\section*{Premises and conventions}

I derive the difference in absorbance between left and right circularly polarised light that a static magnetic field induces in a molecule or localised centre. The field $B$ and the direction of propagation both lie along $+z$. The electric field of the light is proportional to $\mathrm{Re}[\mathbf e_\pm e^{i(qz-\omega t)}]$ with $\mathbf e_\pm=(\hat{\mathbf x}\pm i\hat{\mathbf y})/\sqrt2$, and the photon energy is $E=\hbar\omega$. I call $\mathbf e_+$ left circular; it carries angular momentum $+\hbar$ along $z$. With $\mathbf m$ the electric dipole operator, absorption is driven by
\begin{equation}
m_\pm=\frac{m_x\pm i m_y}{\sqrt2},\qquad m_\pm^\dagger=m_\mp ,
\end{equation}
and the dichroism is $\Delta A=A_+-A_-$. I make four premises.

\begin{enumerate}
\item The centres are independent and identically oriented, and their Hamiltonian is
\begin{equation}
H=H_0+bZ,\qquad b=\mu_B B,\qquad Z=L_z+g_eS_z .
\end{equation}
Angular momenta are in units of $\hbar$, and $g_e>0$. The operator $H_0$ contains the crystal field and the spin--orbit coupling and commutes with time reversal $\Theta$.
\item The ground level $G$, of degeneracy $d$, and the excited level $X$ are eigenspaces of $H_0$ with energies $E_G$, $E_X$ and projectors $P$, $Q$. The Zeeman energies are small compared with the distance from either level to any other. The sublevels of $G$ are in thermal equilibrium, and no other level is populated.
\item The light is weak, and the transition rates follow from the golden rule in the electric dipole approximation.
\item Every Zeeman component has the same smooth line shape $f(\varepsilon)$, of width $\sigma$, centred on its own transition energy. The field shifts this shape without deforming it (rigid shift). I normalise by $\int f\,d\varepsilon=1$ and $\int\varepsilon f\,d\varepsilon=0$.
\end{enumerate}

Let $|a\rangle$ and $|j\rangle$ be the eigenstates of $H$ that grow out of $G$ and $X$, and let $p_a$ be the Boltzmann populations. The absorbed power is the photon energy times the transition rate, so
\begin{equation}\label{eq:abs}
\frac{A_\pm}{E}=\gamma\sum_{a,j}p_a\,|\langle j|m_\pm|a\rangle|^2\,f(E-E_j+E_a).
\end{equation}
The factor $\gamma$ contains the concentration and the path length; I take it constant over the band and equal for the two polarisations. At zero field the mean of the two absorbances is $A/E=\gamma\mathcal D_0f(E-E_X+E_G)$, with the dipole strength
\begin{equation}
\mathcal D_0=\frac1{2d}\sum_{a,j}\left(|\langle j|m_+|a\rangle|^2+|\langle j|m_-|a\rangle|^2\right).
\end{equation}

\section*{What time reversal removes}

To keep the calculation independent of the basis within a degenerate level, I define for two operators $U$ and $V$ the bilinear form
\begin{equation}
W(U,V)=\mathrm{Tr}\left[U\,(m_-Vm_+-m_+Vm_-)\right].
\end{equation}
For the projectors on single states it is the difference of the two line strengths,
\begin{equation}
w_{aj}=W(|a\rangle\langle a|,|j\rangle\langle j|)=|\langle j|m_+|a\rangle|^2-|\langle j|m_-|a\rangle|^2 ,
\end{equation}
and Eq.~\eqref{eq:abs} gives
\begin{equation}\label{eq:dA}
\frac{\Delta A}{E}=\gamma\sum_{a,j}p_a\,w_{aj}\,f(E-E_j+E_a).
\end{equation}

Taking the adjoint under the trace shows that $W(U,V)^*=W(U^\dagger,V^\dagger)$, so $W$ is real for Hermitian arguments. Time reversal is antiunitary, leaves $m_x$ and $m_y$ unchanged and reverses angular momenta. Hence $\Theta m_\pm\Theta^{-1}=m_\mp$ and $\Theta Z\Theta^{-1}=-Z$, and conjugating an operator by $\Theta$ turns its trace into the complex conjugate. For Hermitian $U$ and $V$ it follows that
\begin{equation}
W(\Theta U\Theta^{-1},\Theta V\Theta^{-1})=-W(U,V).
\end{equation}
The projectors $P$ and $Q$ commute with $\Theta$ because $H_0$ does, while $PZP$ and $QZQ$ are Hermitian and change sign. I obtain
\begin{equation}\label{eq:tr}
W(P,Q)=0,\qquad \mathrm{Tr}\,PZP=\mathrm{Tr}\,QZQ=0 .
\end{equation}
The first relation says that there is no dichroism at zero field. The other two say that the field does not move the centre of gravity of either level in first order.

\section*{Expansion to first order in the field}

The field enters Eq.~\eqref{eq:dA} through the energies, the populations and the states. In this section I add the conditions that the Zeeman energies are small compared with $\sigma$ and with $k_BT$.

\paragraph{Energies.} By degenerate perturbation theory the zeroth-order states diagonalise $PZP$ and $QZQ$. With eigenvalues $z_a$ and $z_j$, the energies are $E_a=E_G+bz_a$ and $E_j=E_X+bz_j$ to first order. The rigid shift then gives
\begin{equation}\label{eq:shift}
f(E-E_j+E_a)=f-b\,(z_j-z_a)\frac{df}{dE}+O(b^2),
\end{equation}
where $f$ without an argument means $f(E-E_X+E_G)$.

\paragraph{Populations.} The partition function is $\sum_a e^{-bz_a/k_BT}=d+O(b^2)$, because $\sum_az_a=0$ by Eq.~\eqref{eq:tr}. Therefore
\begin{equation}\label{eq:pop}
p_a=\frac1d\left(1-\frac{bz_a}{k_BT}\right)+O(b^2).
\end{equation}

\paragraph{States.} The perturbed sublevels of $G$ span a space with projector $P(b)=P+bP'+O(b^2)$. The first order of $P(b)^2=P(b)$ is $P'=PP'+P'P$, so $P'$ has no elements within $G$ and none within its orthogonal complement. The first order of $[H,P(b)]=0$ is $[H_0,P']+[Z,P]=0$. I multiply this on the left by the projector $P_K$ of another level $K$ and on the right by $P$, which gives $(E_K-E_G)P_KP'P=-P_KZP$. The same steps apply to $Q$, and so
\begin{equation}\label{eq:proj}
P'=\sum_{K\ne G}\frac{P_KZP+PZP_K}{E_G-E_K},\qquad
Q'=\sum_{K\ne X}\frac{P_KZQ+QZP_K}{E_X-E_K}.
\end{equation}

\paragraph{Collecting terms.} I insert Eqs.~\eqref{eq:shift} and \eqref{eq:pop} into Eq.~\eqref{eq:dA}. The terms that already carry a factor $b$ are evaluated with the zeroth-order states. The remaining term has the weight $f/d$ for every pair $a,j$, so by bilinearity its sum involves the perturbed states through their projectors:
\begin{equation}
\sum_{a,j}w_{aj}=W(P(b),Q(b))=b\,[W(P',Q)+W(P,Q')]+O(b^2).
\end{equation}
Here I used $W(P,Q)=0$. Adding the three contributions gives the result
\begin{equation}\label{eq:main}
\boxed{\;\frac{\Delta A}{E}=\gamma\,\mu_BB\left[\mathcal A_1\left(-\frac{df}{dE}\right)+\left(\mathcal B_0+\frac{\mathcal C_0}{k_BT}\right)f\right]\;}
\end{equation}
with
\begin{align}
\mathcal A_1&=\frac1d\sum_{a,j}(z_j-z_a)\,w_{aj}=\frac{W(P,QZQ)-W(PZP,Q)}{d},\label{eq:A}\\
\mathcal B_0&=\frac{W(P',Q)+W(P,Q')}{d},\label{eq:B}\\
\mathcal C_0&=-\frac1d\sum_{a,j}z_a\,w_{aj}=-\frac{W(PZP,Q)}{d}.\label{eq:C}
\end{align}
The two halves of each numerator in Eq.~\eqref{eq:proj} are adjoints of each other and contribute complex conjugates to $W$. In terms of zero-field eigenstates $|k\rangle$ this makes
\begin{multline}\label{eq:Bsum}
\mathcal B_0=\frac2d\,\mathrm{Re}\sum_{a,j}\Bigg[\sum_{k\notin X}\frac{\langle j|Z|k\rangle}{E_X-E_k}\Big(\langle a|m_-|j\rangle\langle k|m_+|a\rangle-\langle a|m_+|j\rangle\langle k|m_-|a\rangle\Big)\\
+\sum_{k\notin G}\frac{\langle k|Z|a\rangle}{E_G-E_k}\Big(\langle a|m_-|j\rangle\langle j|m_+|k\rangle-\langle a|m_+|j\rangle\langle j|m_-|k\rangle\Big)\Bigg].
\end{multline}

Thus $\mathcal A_1$ comes from the shifts of the lines, $\mathcal B_0$ from the mixing of levels and $\mathcal C_0$ from the unequal populations. Integrating Eq.~\eqref{eq:main}, by parts in the derivative term, I find
\begin{equation}
\int\frac{\Delta A}{E}\,dE=\gamma b\left(\mathcal B_0+\frac{\mathcal C_0}{k_BT}\right),\qquad
\int(E-E_X+E_G)\frac{\Delta A}{E}\,dE=\gamma b\,\mathcal A_1 .
\end{equation}
The first moment therefore isolates $\mathcal A_1$, and the area plotted against $1/T$ separates $\mathcal B_0$ from $\mathcal C_0$.

\section*{Selection rules}

Every term in Eqs.~\eqref{eq:A}, \eqref{eq:C} and \eqref{eq:Bsum} contains a matrix element of $m_\pm$ between $G$ and $X$. All three coefficients therefore vanish when $\mathcal D_0=0$.

If $G$ is nondegenerate, $PZP$ is a single number, and Eq.~\eqref{eq:tr} makes that number zero; the same holds for $QZQ$ if $X$ is nondegenerate. Hence \emph{$\mathcal C_0$ needs a degenerate ground level, and $\mathcal A_1$ needs at least one of the two levels to be degenerate}. Equation~\eqref{eq:Bsum} requires no degeneracy, but it requires $Z$ to connect $G$ or $X$ with another level.

The point group sharpens the condition. Let a level carry the representation $\Gamma$ of the point group, or of its double group when the number $N$ of electrons is odd. For states $u,v$ of the level, $M(u,v)=\langle\Theta u|Z|v\rangle$ is linear in both arguments, and it vanishes identically just when $Z$ has no elements within the level. With $\langle\phi|\psi\rangle=\langle\Theta\psi|\Theta\phi\rangle$ and $\Theta^2=(-1)^N$,
\begin{equation}
M(u,v)=\langle\Theta Zv|\Theta^2u\rangle=-(-1)^N M(v,u).
\end{equation}
So $M$ is antisymmetric for even $N$ and symmetric for odd $N$. Since $\Theta$ commutes with the group operations, $M$ transforms like $Z$, as a component of an axial vector. A first-order Zeeman splitting thus requires the axial-vector representation to share a component with the antisymmetric square of $\Gamma$ for even $N$, and with the symmetric square for odd $N$. These squares have the characters $[\chi(R)^2\mp\chi(R^2)]/2$, with the upper sign for the antisymmetric one.

In $O_h$ the axial vector is $T_{1g}$, with character $1+2\cos\theta$ for a rotation by $\theta$, and the square of a representation of definite parity is even. For even $N$, the antisymmetric square of an $E$ level is one-dimensional and cannot contain $T_{1g}$, so this degeneracy gives no first-order splitting. For a $T_1$ level with even $N$, and for a $\Gamma_6$ doublet, whose character is $2\cos(\theta/2)$, the relevant squares are
\begin{equation}
\frac{(1+2\cos\theta)^2-(1+2\cos2\theta)}{2}=\frac{4\cos^2(\theta/2)+2\cos\theta}{2}=1+2\cos\theta .
\end{equation}
Both equal $T_{1g}$, so both levels may split in first order.

\section*{The transition ${}^1S\to{}^1P$}

I take $H_0$ spherically symmetric and free of spin--orbit coupling. Then $Z$ commutes with $H_0$, so $P'=Q'=0$ and $\mathcal B_0=0$. The ground state $|s\rangle$ is nondegenerate, so $\mathcal C_0=0$. From the real excited states $|x\rangle,|y\rangle,|z\rangle$ I form $|\pm1\rangle=\mp(|x\rangle\pm i|y\rangle)/\sqrt2$ and $|0\rangle=|z\rangle$, which have $z_j=\pm1$ and $0$. With $m_0=\langle x|m_x|s\rangle=\langle y|m_y|s\rangle$ real,
\begin{equation}\label{eq:dip}
Qm_\pm|s\rangle=\mp m_0\,|\pm1\rangle .
\end{equation}
Thus $w_{aj}=\pm m_0^2$ for $j=\pm1$ and $w_{aj}=0$ for $j=0$. This gives $\mathcal D_0=m_0^2$ and $\mathcal A_1=(+1)m_0^2+(-1)(-m_0^2)$, that is,
\begin{equation}
\mathcal A_1/\mathcal D_0=2 .
\end{equation}
The left circular line moves up by $b$ and the right circular line moves down by $b$; the ratio is their separation in units of $b$.

\section*{Saturation of a Kramers doublet}

I now let $b/k_BT$ be arbitrary and work to zeroth order in the line shifts and in the mixing of levels. Let $G$ be a single Kramers doublet. Then $PZP$ is a traceless Hermitian $2\times2$ matrix, and I write its eigenvalues as $\pm g/2$ with $g>0$. The populations of these two states are
\begin{equation}\label{eq:t}
p_\pm=\frac{e^{\mp gb/2k_BT}}{2\cosh(gb/2k_BT)}=\frac{1\mp t}{2},\qquad t=\tanh\frac{g\mu_BB}{2k_BT}.
\end{equation}
The density operator is therefore $\rho=P/2-(t/g)PZP$, and Eq.~\eqref{eq:dA} becomes $\Delta A/E=\gamma W(\rho,Q)f$. The part $P/2$ drops out by Eq.~\eqref{eq:tr}, and $W(PZP,Q)=-2\mathcal C_0$ by Eq.~\eqref{eq:C}. Hence
\begin{equation}\label{eq:sat}
\boxed{\;\frac{\Delta A}{E}=\gamma\,\frac{2\mathcal C_0}{g}\,\tanh\!\left(\frac{g\mu_BB}{2k_BT}\right)f\;}
\end{equation}
For small argument this is the $\mathcal C_0$ term of Eq.~\eqref{eq:main}, and for large argument it tends to $2\gamma\mathcal C_0f/g$. For an isotropic doublet $g$ is the same for every field direction. The hyperbolic tangent is then a common factor in an average over orientations, and Eq.~\eqref{eq:sat} holds for such an ensemble with $\mathcal C_0$ replaced by its average.

\section*{A model F centre}

An F centre is an electron bound at an anion vacancy, which in the rock-salt structure is a site of symmetry $O_h$. I model it as an electron of free mass $m_e$ in a hard-walled cube of side $a$, with edges along the coordinate axes and centre at the origin. The two lowest one-dimensional functions are $u_1=\sqrt{2/a}\cos(\pi x/a)$ and $u_2=\sqrt{2/a}\sin(2\pi x/a)$. The ground orbital $|s\rangle=u_1u_1u_1$ is $A_{1g}$. The orbitals $|x\rangle=u_2u_1u_1$, $|y\rangle=u_1u_2u_1$ and $|z\rangle=u_1u_1u_2$ form a $T_{1u}$ triplet lying higher by
\begin{equation}
E_0=\frac{3\pi^2\hbar^2}{2m_ea^2}.
\end{equation}
The model keeps these four orbitals, which with spin make eight states. The integrals I need are
\begin{equation}
\langle u_2|x|u_1\rangle=\frac{16a}{9\pi^2},\qquad
\langle u_1|\partial_x|u_2\rangle=-\langle u_2|\partial_x|u_1\rangle=\frac{8}{3a}.
\end{equation}
The first shows that $m_0\ne0$, and Eq.~\eqref{eq:dip} carries over by cubic symmetry. With $L_z=-i(x\partial_y-y\partial_x)$ the two together give
\begin{equation}
\langle y|L_z|x\rangle=ig_L,\qquad g_L=2\cdot\frac{16a}{9\pi^2}\cdot\frac{8}{3a}=\frac{256}{27\pi^2}.
\end{equation}
Within the triplet, therefore, $\mathbf L=g_L\mathbf l$, where $\mathbf l$ is an angular momentum 1 with eigenstates $|\pm1\rangle$ and $|0\rangle$. The ground level is an isotropic $\Gamma_6^+$ doublet with $g=g_e$, and in the excited states $Z=g_Ll_z+gS_z$.

Because $T_{1g}$ occurs once in $T_{1u}\otimes T_{1u}$, the Wigner--Eckart theorem reduces the spin--orbit coupling in the triplet to $\lambda\,\mathbf l\cdot\mathbf S$ with a single constant $\lambda$. It splits $T_{1u}\otimes\Gamma_6^+$ into a quartet $\Gamma_8^-$ ($J=3/2$) at $E_0+\lambda/2$ and a doublet $\Gamma_6^-$ ($J=1/2$) at $E_0-\lambda$. The states $|J,M\rangle$ reached by $m_+$ are
\begin{align}
|\tfrac32,\tfrac32\rangle&=|1,\uparrow\rangle,\nonumber\\
|\tfrac32,\tfrac12\rangle&=\sqrt{\tfrac13}\,|1,\downarrow\rangle+\sqrt{\tfrac23}\,|0,\uparrow\rangle,\\
|\tfrac12,\tfrac12\rangle&=\sqrt{\tfrac23}\,|1,\downarrow\rangle-\sqrt{\tfrac13}\,|0,\uparrow\rangle.\nonumber
\end{align}
The first is reached from spin up with strength $m_0^2$, the other two from spin down with strengths $m_0^2/3$ and $2m_0^2/3$. Their diagonal elements of $Z$ are, in order, $g_L+g/2$, $(2g_L+g)/6$ and $(4g_L-g)/6$. The element between the last two is $\sqrt2(g_L-g)/3$. Parity forbids elements of $Z$ between ground and excited states, so $P'=0$.

A rotation by $\pi$ about $x$ exchanges $m_+$ and $m_-$ and reverses $Z$, so $A_-(b)=A_+(-b)$. The $m_-$ transitions thus double each sum over the $m_+$ transitions, which cancels the factor $1/d=1/2$ in Eqs.~\eqref{eq:A}--\eqref{eq:C}. In units of $m_0^2$, the quartet has $\mathcal D_0=2/3$ and
\begin{align}
\mathcal A_1&=g_L+\frac13\left(\frac{2g_L+g}{6}+\frac g2\right)=\frac{10g_L+2g}{9},\nonumber\\
\mathcal B_0&=2\sqrt{\tfrac13}\sqrt{\tfrac23}\;\frac{\sqrt2(g_L-g)/3}{3\lambda/2}=\frac{8(g_L-g)}{27\lambda},\label{eq:quartet}\\
\mathcal C_0&=-\left(\frac g2-\frac13\cdot\frac g2\right)=-\frac g3 .\nonumber
\end{align}
For the doublet the energy denominator changes sign. In the same units it has $\mathcal D_0=1/3$ and
\begin{equation}\label{eq:doublet}
\mathcal A_1=\frac23\left(\frac{4g_L-g}{6}+\frac g2\right)=\frac{4g_L+2g}{9},\qquad
\mathcal B_0=-\frac{8(g_L-g)}{27\lambda},\qquad \mathcal C_0=\frac g3 .
\end{equation}
The $\mathcal B_0$ and $\mathcal C_0$ terms of the two levels are equal and opposite, so the dichroism of the whole band has zero area.

Its first moment follows without expansion in $b$. From spin projection $s$, the operator $m_\pm$ creates $|\pm1,s\rangle$. Summing over the six excited eigenstates, the mean transition energy is the expectation value of $H$ in that state minus the initial energy $gbs$, namely $E_0\pm(g_Lb+\lambda s)$. The thermal average of $s$ is $-t/2$ by Eq.~\eqref{eq:t}. Each polarisation has the area $\gamma m_0^2$, and their centroids differ by
\begin{equation}\label{eq:delta}
\delta=\frac1{\gamma m_0^2}\int(E-E_0)\frac{\Delta A}{E}\,dE=2g_L\mu_BB-\lambda\tanh\frac{g\mu_BB}{2k_BT}.
\end{equation}
As a check, Eqs.~\eqref{eq:main}, \eqref{eq:quartet} and \eqref{eq:doublet} give for the same moment
\begin{equation}\label{eq:lin}
b\left[\frac{14g_L+4g}{9}+\frac{3\lambda}{2}\left(\frac{8(g_L-g)}{27\lambda}-\frac{g}{3k_BT}\right)\right]=b\left(2g_L-\frac{g\lambda}{2k_BT}\right),
\end{equation}
which is the linear term of Eq.~\eqref{eq:delta}.

To first order in $\lambda/\sigma$ and $b/\sigma$, I may expand every line shape about $E_0$, which gives $\Delta A/E=-\gamma m_0^2\,\delta\,f'(E-E_0)$. For a Gaussian $f\propto e^{-\varepsilon^2/2\sigma^2}$ the extrema lie at $E=E_0\pm\sigma$. The normalised signal $r=\Delta A/[E\gamma m_0^2f(0)]$ there is
\begin{equation}\label{eq:r}
r(E_0\pm\sigma)=\pm\frac{\delta}{\sigma}\,e^{-1/2}.
\end{equation}

To test this expansion I also diagonalise the model. From spin up, $m_+$ gives one line at $E_0+\lambda/2+g_Lb$. From spin down it reaches the block spanned by $|1,\downarrow\rangle$ and $|0,\uparrow\rangle$, whose diagonal elements relative to $E_0$ are $-\lambda/2+(g_L-g/2)b$ and $gb/2$ and whose off-diagonal element is $\lambda/\sqrt2$. Its two lines have the energies and strengths
\begin{equation}\label{eq:lines}
E_0-\frac\lambda4+\frac{(g_L+g)b}{2}\pm\Omega,\qquad \frac{m_0^2}{2}\left(1\pm\frac\eta\Omega\right),
\end{equation}
with $\eta=-\lambda/4+(g_L-g)b/2$ and $\Omega=\sqrt{\eta^2+\lambda^2/2}$.

\section*{Numerical illustration: KBr}

I assume that the side of the cube equals the lattice constant of KBr, $a=6.6$~\AA{} (compiled room-temperature value, listed by Wikipedia). I also assume $g=2$, $\lambda=-12$~meV and a Gaussian width $\sigma=80$~meV. The numbers that follow belong to this model.

The cube gives $g_L=0.961$ and $E_0=2.59$~eV, below the compiled band gap of $7.4$~eV (Aguado 1998). Equations~\eqref{eq:quartet} and \eqref{eq:doublet} give the following ratios.

\begin{center}
\begin{tabular}{lcccc}
level & offset from $E_0$ (meV) & $\mathcal A_1/\mathcal D_0$ & $\mathcal B_0/\mathcal D_0$ (eV$^{-1}$) & $\mathcal C_0/\mathcal D_0$\\ \hline
$\Gamma_8^-$ & $-6.0$ & $2.27$ & $38.5$ & $-1.0$\\
$\Gamma_6^-$ & $12.0$ & $2.61$ & $-77.0$ & $2.0$
\end{tabular}
\end{center}

I choose $B=2$~T and $T=2$~K. Then $b=0.116$~meV, which is $0.64$\% of the spin--orbit splitting $3|\lambda|/2$. The argument $gb/2k_BT$ is $0.672$, so I use the saturation factor $t=0.586$.

In Eq.~\eqref{eq:delta} the orbital part is $0.222$~meV and the spin part is $7.03$~meV, for a total $\delta=7.26$~meV. The linear law, Eq.~\eqref{eq:lin}, would give the larger value $8.28$~meV. Equation~\eqref{eq:r} gives $r(E_0+\sigma)=5.50$\%. Inserting the diagonalised lines, Eq.~\eqref{eq:lines} together with the spin-up line, into Eq.~\eqref{eq:abs} gives $5.47$\%, which agrees to better than one part in a hundred.

The model band thus has a derivative-shaped dichroism, positive on the high-energy side. Of its first moment, $96.9$\% comes from the two opposite $\mathcal C_0$ terms, which lie $3|\lambda|/2$ apart and saturate together as $\tanh(g\mu_BB/2k_BT)$.

The field $B$ is varied in the figure, which compares $\delta$ from Eq.~\eqref{eq:delta} with the linear law, Eq.~\eqref{eq:lin}, at fixed $T=2$~K, $g=2$ and $\lambda=-12$~meV. The two agree while $g\mu_BB/2k_BT$ is small, but $\delta$ bends away as the spin part saturates towards $|\lambda|$. The orbital part keeps growing linearly and remains a small contribution over the whole range.

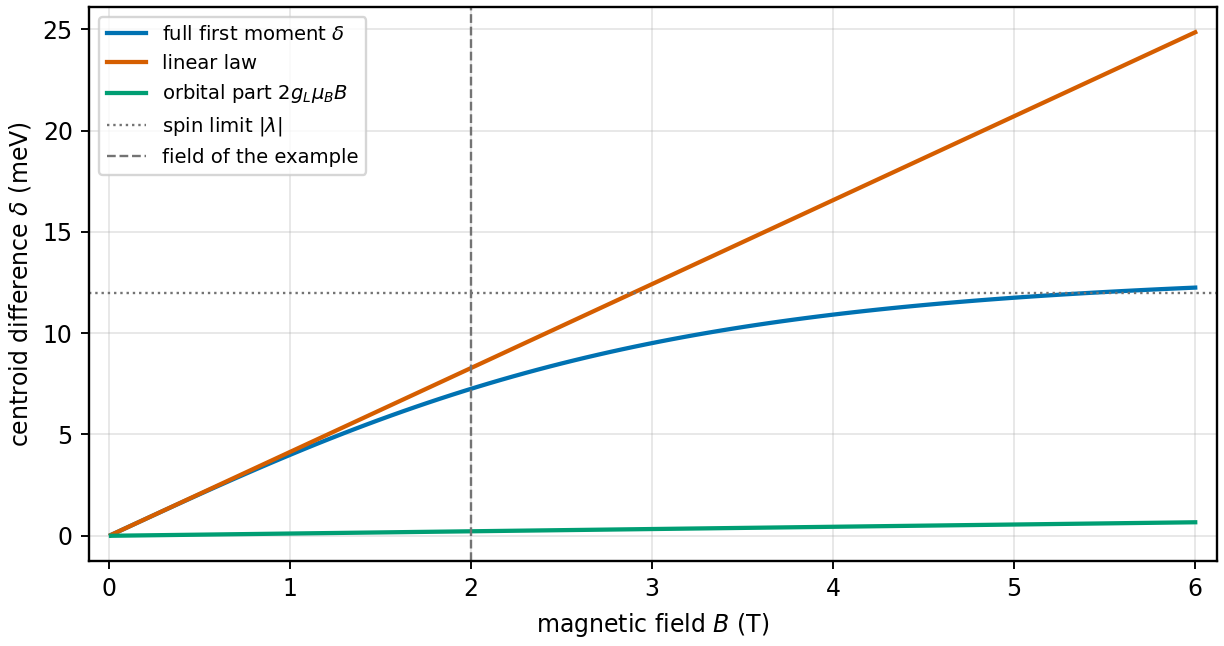

